# Gel point of an epoxy-amine underfill resin and the reactivity of its secondary amine

In a balanced mixture of a diepoxide and a diamine, the gel point satisfies

$$n_2+2p^2=1 .$$

Here $p$ is the conversion of epoxide groups and $n_2$ is the fraction of nitrogens that have become tertiary. The model system is an underfill resin cured with an aliphatic diamine whose amine hydrogens are assumed equally reactive. For it the condition gives $p=1/\sqrt3$, or 0.577. If the secondary amine reacts more slowly or faster than the primary amine, the gel point moves within fixed bounds. Two derivations of the condition follow, one by counting branches and one from rate equations.

## Conventions and kinetics of one nitrogen

Each diamine carries two nitrogens, and each nitrogen starts with two reactive hydrogens. Each diepoxide carries two epoxide groups. Balanced means one epoxide group per amine hydrogen, hence two diepoxides per diamine, or one diepoxide per nitrogen.

The fractions of nitrogens with zero, one and two reacted hydrogens are $n_0$, $n_1$ and $n_2$. These are the primary, secondary and tertiary nitrogens. Each bond uses one epoxide group and one hydrogen, so

$$n_0+n_1+n_2=1,\qquad n_1+2n_2=2p .$$

Let $k_1$ be the rate constant per hydrogen of a primary amine, and $k_2$ that of a secondary amine. The reactivity ratio is

$$\rho=\frac{k_2}{k_1}.$$

Equally reactive hydrogens mean $\rho=1$. Counted per nitrogen, the two steps have the constants $2k_1$ and $k_2$, so the ratio per nitrogen is $\rho/2$.

Define a reduced time $\tau$ by $d\tau=k_1[\text{epoxide}]\,dt$. A prime denotes $d/d\tau$. Then

$$n_0'=-2n_0,\qquad n_1'=2n_0-\rho n_1,\qquad n_2'=\rho n_1 .$$

With $n_0=1$ at the start and constant $\rho\neq2$, the solution is

$$n_0=e^{-2\tau},\qquad n_1=\frac{2\left(e^{-\rho\tau}-e^{-2\tau}\right)}{2-\rho},\qquad n_2=1-n_0-n_1 .$$

At $\rho=2$ the limit is $n_1=2\tau e^{-2\tau}$. The conversion is $p=1-n_0-n_1/2$, and its rate is

$$p'=n_0+\tfrac12\rho n_1 .$$

The gel point is the conversion at which the mass-weighted mean size of the molecules diverges.

## Derivation 1: counting branches

**Premises.** Epoxide groups react only with amine hydrogens. The two groups of a diepoxide are alike and react independently. The two nitrogens of a diamine are also independent. Finite molecules contain no rings.

**Step 1: enter a diamine through a bond.** Choose a bond at random and follow it from the epoxide side to the nitrogen. A tertiary nitrogen owns two bonds and a secondary nitrogen owns one. The probability that the bond ends on a tertiary nitrogen is therefore

$$\frac{2n_2}{n_1+2n_2}=\frac{n_2}{p}.$$

In that case the nitrogen has one further bond; otherwise it has none. Its expected number of further bonds is thus $n_2/p$.

The other nitrogen of the same diamine was not selected by the bond. Its expected number of bonds is the plain average $n_1+2n_2=2p$. The expected number of ways out of the diamine is

$$m=\frac{n_2}{p}+2p .$$

**Step 2: cross a diepoxide.** Each way out leads to a diepoxide. Its far group has reacted with probability $p$. If it has, the walk enters another diamine.

The average in step 1 must also hold for this next diamine. That average is taken over bonds of all ages. The far epoxide group reacts independently of the near one. The age of the far bond is therefore distributed as for a bond chosen at random from the whole mixture. The expected number of ways out is again $m$.

**Step 3: sum the generations.** One diepoxide reached by the walk leads on average to

$$y=pm=n_2+2p^2$$

diepoxides in the next generation. Let $Q$ be the expected number of diepoxides found by following one way out, including the first. Then

$$Q=1+yQ,\qquad Q=\frac{1}{1-y}\qquad(y<1).$$

Now start from a randomly chosen diepoxide. It has two groups, each reacted with probability $p$, and each entered diamine offers $m$ ways out. The mean number of diepoxides in its molecule is

$$X=1+2pmQ=\frac{1+y}{1-y}.$$

A diepoxide touches at most two diamines. Apart from unreacted diamine molecules, which have a fixed size, the number of diamines in a molecule is thus at most twice its number of diepoxides. The mass-weighted mean size is finite while $X$ is finite, and it diverges with $X$. This happens at $y=1$:

$$n_2+2p^2=1 .$$

## Derivation 2: rate equations for whole molecules

This derivation follows the population of molecules in time. It uses no walk through a molecule and no branching probability.

**Premises.** Any amine hydrogen can react with any epoxide group on another molecule. The rate is proportional to the product of their concentrations and does not depend on the size of the molecules. Reactions within one finite molecule are excluded. The rate constants depend only on whether the amine is primary or secondary.

**Step 1: write the population balance.** Let $c_{abe}$ be the number of molecules, per nitrogen in the mixture, with $a$ primary nitrogens, $b$ secondary nitrogens and $e$ unreacted epoxide groups. Collect these numbers in

$$U(x,y,z)=\sum_{a,b,e}c_{abe}\,x^a y^b z^e .$$

In this derivation $y$ is a variable of $U$. Subscripts $x,y,z$ on $U$ denote partial derivatives. At $x=y=z=1$,

$$U_x=n_0,\qquad U_y=n_1,\qquad U_z=E=2(1-p).$$

Use a time $\theta$ with $d\theta=k_1c_N\,dt$, where $c_N$ is the nitrogen concentration. Then $d\tau=E\,d\theta$.

A primary reaction joins two molecules, removes one primary nitrogen and one epoxide group, and creates one secondary nitrogen. A secondary reaction removes one secondary nitrogen and one epoxide group. The gains and losses are

$$\begin{aligned}
\frac{\partial U}{\partial\theta}={}&2\left(yU_xU_z-E\,xU_x-n_0\,zU_z\right)\\
&+\rho\left(U_yU_z-E\,yU_y-n_1\,zU_z\right).
\end{aligned}$$

At the start there is half a diamine and one diepoxide per nitrogen, so $U=x^2/2+z^2$.

**Step 2: follow the characteristics.** For a first-order equation $\partial U/\partial\theta=G$, the characteristic curves obey $dx/d\theta=-\partial G/\partial U_x$ and $dU_x/d\theta=\partial G/\partial x$, and likewise for $y$ and $z$. The derivatives of $U$ therefore obey

$$\begin{aligned}
\frac{dU_x}{d\theta}&=-2E\,U_x,\\
\frac{dU_y}{d\theta}&=2U_xU_z-\rho E\,U_y,\\
\frac{dU_z}{d\theta}&=-(2n_0+\rho n_1)U_z .
\end{aligned}$$

Let a curve start at $(x_0,y_0,z_0)$. There $U_x=x_0$, $U_y=0$ and $U_z=2z_0$. Comparison with the kinetics of one nitrogen gives

$$U_x=n_0x_0,\qquad U_y=n_1x_0z_0,\qquad U_z=2(1-p)z_0 .$$

Insert these into the equations for the coordinates and divide by $E$:

$$\begin{aligned}
x'&=2(x-yz_0),\qquad y'=\rho(y-z_0),\\
(1-p)z'&=p'z-x_0\left(n_0y+\tfrac12\rho n_1z_0\right).
\end{aligned}$$

**Step 3: integrate the curves.** Consider the combination $n_0x+n_1z_0y+n_2z_0^2$. Its three terms have the derivatives

$$\begin{aligned}
(n_0x)'&=-2n_0yz_0,\\
(n_1z_0y)'&=2n_0yz_0-\rho n_1z_0^2,\\
(n_2z_0^2)'&=\rho n_1z_0^2 .
\end{aligned}$$

They add up to zero. The combination keeps its initial value $x_0$:

$$x_0=n_0x+n_1z_0y+n_2z_0^2 .$$

For the third coordinate, the product rule gives

$$[(1-p)z]'=-x_0\left(n_0y+\tfrac12\rho n_1z_0\right).$$

The bracket on the right is the derivative of $\tfrac12n_1y+n_2z_0$, because

$$\tfrac12(2n_0-\rho n_1)y+\tfrac12n_1\rho(y-z_0)+\rho n_1z_0
=n_0y+\tfrac12\rho n_1z_0 .$$

Integration from the start yields

$$z_0=(1-p)z+x_0\left(\tfrac12n_1y+n_2z_0\right).$$

These two relations connect each point $(x,y,z)$ on a curve with the starting values $x_0$ and $z_0$ of that curve, which fix the derivatives of $U$ at the point.

**Step 4: find the diverging moment.** At $x=y=z=1$ the solution that continues from the start is $x_0=z_0=1$. Change $z$ by a small $\delta z$ and keep $x$ and $y$ fixed. To first order,

$$\begin{aligned}
\delta x_0&=(n_1+2n_2)\,\delta z_0=2p\,\delta z_0,\\
\delta z_0&=(1-p)\,\delta z+p\,\delta x_0+n_2\,\delta z_0 .
\end{aligned}$$

Eliminating $\delta x_0$ gives

$$\frac{\partial z_0}{\partial z}=\frac{1-p}{1-n_2-2p^2}.$$

Since $U_z=2(1-p)z_0$, the second factorial moment of the unreacted epoxide groups is

$$\sum e(e-1)\,c_{abe}=U_{zz}=\frac{2(1-p)^2}{1-n_2-2p^2}.$$

At the start it equals 2, as it must for one diepoxide per nitrogen. It diverges when the denominator reaches zero.

**Step 5: connect the moment with size.** Consider a ring-free molecule of $D$ diamines and $P$ diepoxides. It has $D+P-1$ bonds. Counting its unreacted epoxide groups and hydrogens gives

$$e=P-D+1,\qquad 2a+b=3D-P+1 .$$

Solving for the two unit numbers,

$$D=\frac{2a+b+e}{2}-1,\qquad P=e+D-1 .$$

The size is a linear function of $a$, $b$ and $e$. While $1-n_2-2p^2>0$, the linear relations of step 4 can be solved for changes in any of the three variables. All second moments of $a$, $b$ and $e$ are then finite, and so is the mass-weighted mean size. Because $e\le2P$, the divergence of $U_{zz}$ forces the mean size to diverge as well. The gel condition is again

$$n_2+2p^2=1 .$$

**Agreement on the moment before the gel point.** Derivation 1 also yields the moment $U_{zz}$. Start from one of the $2(1-p)$ unreacted epoxide groups per nitrogen. The expected number of other unreacted groups in its molecule is $(1-p)(1+y+y^2+\dots)=(1-p)Q$, with the branching number $y$ of derivation 1. The product is $2(1-p)^2/(1-n_2-2p^2)$, the same expression.

## How the reactivity ratio moves the gel point

**Equally reactive hydrogens.** For $\rho=1$ the solution gives $p=1-e^{-\tau}$ and $n_2=p^2$. The condition becomes $3p^2=1$, so

$$p_\text{gel}=\frac1{\sqrt3},$$

which is 0.577.

**Very fast secondary amine.** As $\rho\to\infty$, the secondary fraction $n_1$ tends to zero at any fixed $\tau>0$. Then $n_2=p$, and

$$2p^2+p-1=0,\qquad p_\text{gel}=\tfrac12 .$$

**Very slow secondary amine.** As $\rho\to0$, the primary amine is used up first, at $p=\tfrac12$. Up to there $n_2=0$ and $2p^2\le\tfrac12$, so the resin has not gelled. Afterwards $n_0=0$ and $n_2=2p-1$. The condition becomes

$$p^2+p-1=0,\qquad p_\text{gel}=\frac{\sqrt5-1}{2},$$

which is 0.618.

**Direction of the shift.** The balances of nitrogens and bonds give $n_2=n_0+2p-1$. Dividing $n_0'$ by $p'$ and using $n_1/2=1-p-n_0$ gives

$$\frac{dn_0}{dp}=-\frac{2n_0}{n_0+\rho(1-p-n_0)} .$$

For $0<\rho<\infty$ and $\tau>0$, $n_1$ is positive, so a larger $\rho$ makes this slope less negative at the same $p$ and $n_0$. All curves start from $n_0=1$ at $p=0$. At any given later conversion, a larger $\rho$ therefore leaves more primary nitrogens and produces more tertiary ones. Since $n_2+2p^2$ grows during cure, it reaches 1 at a lower conversion. The gel point falls steadily as $\rho$ rises.

$\rho$ is varied on a logarithmic scale in the plot of $p_\text{gel}$ for the balanced mixture, with each value of $\rho$ held constant during cure. The curve falls from near the slow-secondary limit of 0.618 towards the fast-secondary limit of 1/2.

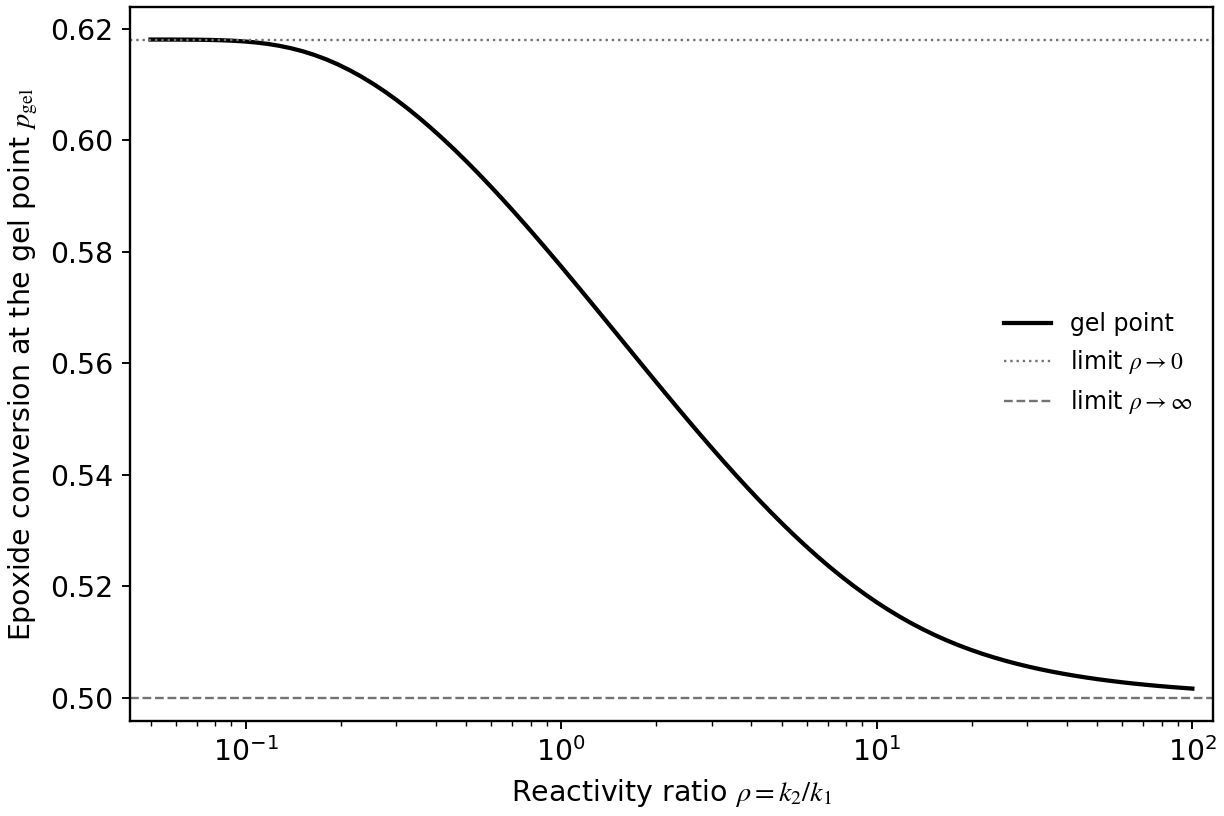

The table gives the gel point and the nitrogen fractions there for assumed values of $\rho$.

| $\rho$ | $p_\text{gel}$ | $n_0$ | $n_1$ | $n_2$ |
|---|---|---|---|---|
| 0.1 | 0.618 | 0.002 | 0.761 | 0.237 |
| 0.5 | 0.596 | 0.097 | 0.614 | 0.289 |
| 1 | 0.577 | 0.179 | 0.488 | 0.333 |
| 4 | 0.537 | 0.349 | 0.227 | 0.423 |
| 10 | 0.517 | 0.431 | 0.104 | 0.465 |

## Worked example: one conversion, two resins

A model underfill has reached the given conversion $p=$ 0.55. How large are its molecules if the hydrogens are equally reactive, and how large if $\rho=$ 0.1, as assumed in the first row of the table?

For equally reactive hydrogens, $n_2=p^2$ and $y=3p^2$. This gives $y=$ 0.907. The mean number of diepoxides in the molecule of a randomly chosen diepoxide is

$$X=\frac{1+3p^2}{1-3p^2},$$

or 20.6.

For the slower secondary amine, first solve $p(\tau)=p$ for $\tau$, then evaluate $n_2$. The result is $n_2=$ 0.125, hence $y=n_2+2p^2=$ 0.730 and $X=(1+y)/(1-y)=$ 6.42.

Both model resins are below their gel points. At the same conversion, the one with the slower secondary amine has the smaller molecules, because fewer of its nitrogens are branch points.

## What each route assumes

Both routes share these premises:

- The mixture is balanced, and epoxide groups react only with amine hydrogens.
- The two epoxide groups of a diepoxide are alike, and the reaction of one leaves the other unchanged.
- The state of one nitrogen does not affect the other nitrogen of the diamine.
- Finite molecules contain no rings.

**Derivation 1** takes the independence of the groups as a statistical premise. It needs the fractions $n_0$, $n_1$ and $n_2$ at the conversion of interest, but no rate law for them. The independence of the two epoxide groups lets the average of step 1 hold for each diamine that the walk enters.

**Derivation 2** takes a rate law as its premise: well-mixed groups react in proportion to their concentrations, whatever the size of their molecules. The distribution of molecules then follows from the population balance. The integration in step 3 uses the same $\rho$ at each instant in all equations, but does not require it to be constant in time.

The condition $n_2+2p^2=1$ therefore also holds if $\rho$ changes during cure. The table and the three values of $p_\text{gel}$ for fixed $\rho$ additionally require a constant ratio. A common factor in $k_1$ and $k_2$, such as one that changes with temperature or catalyst content, alters the time to gelation through $\tau$ but leaves these conversions unchanged.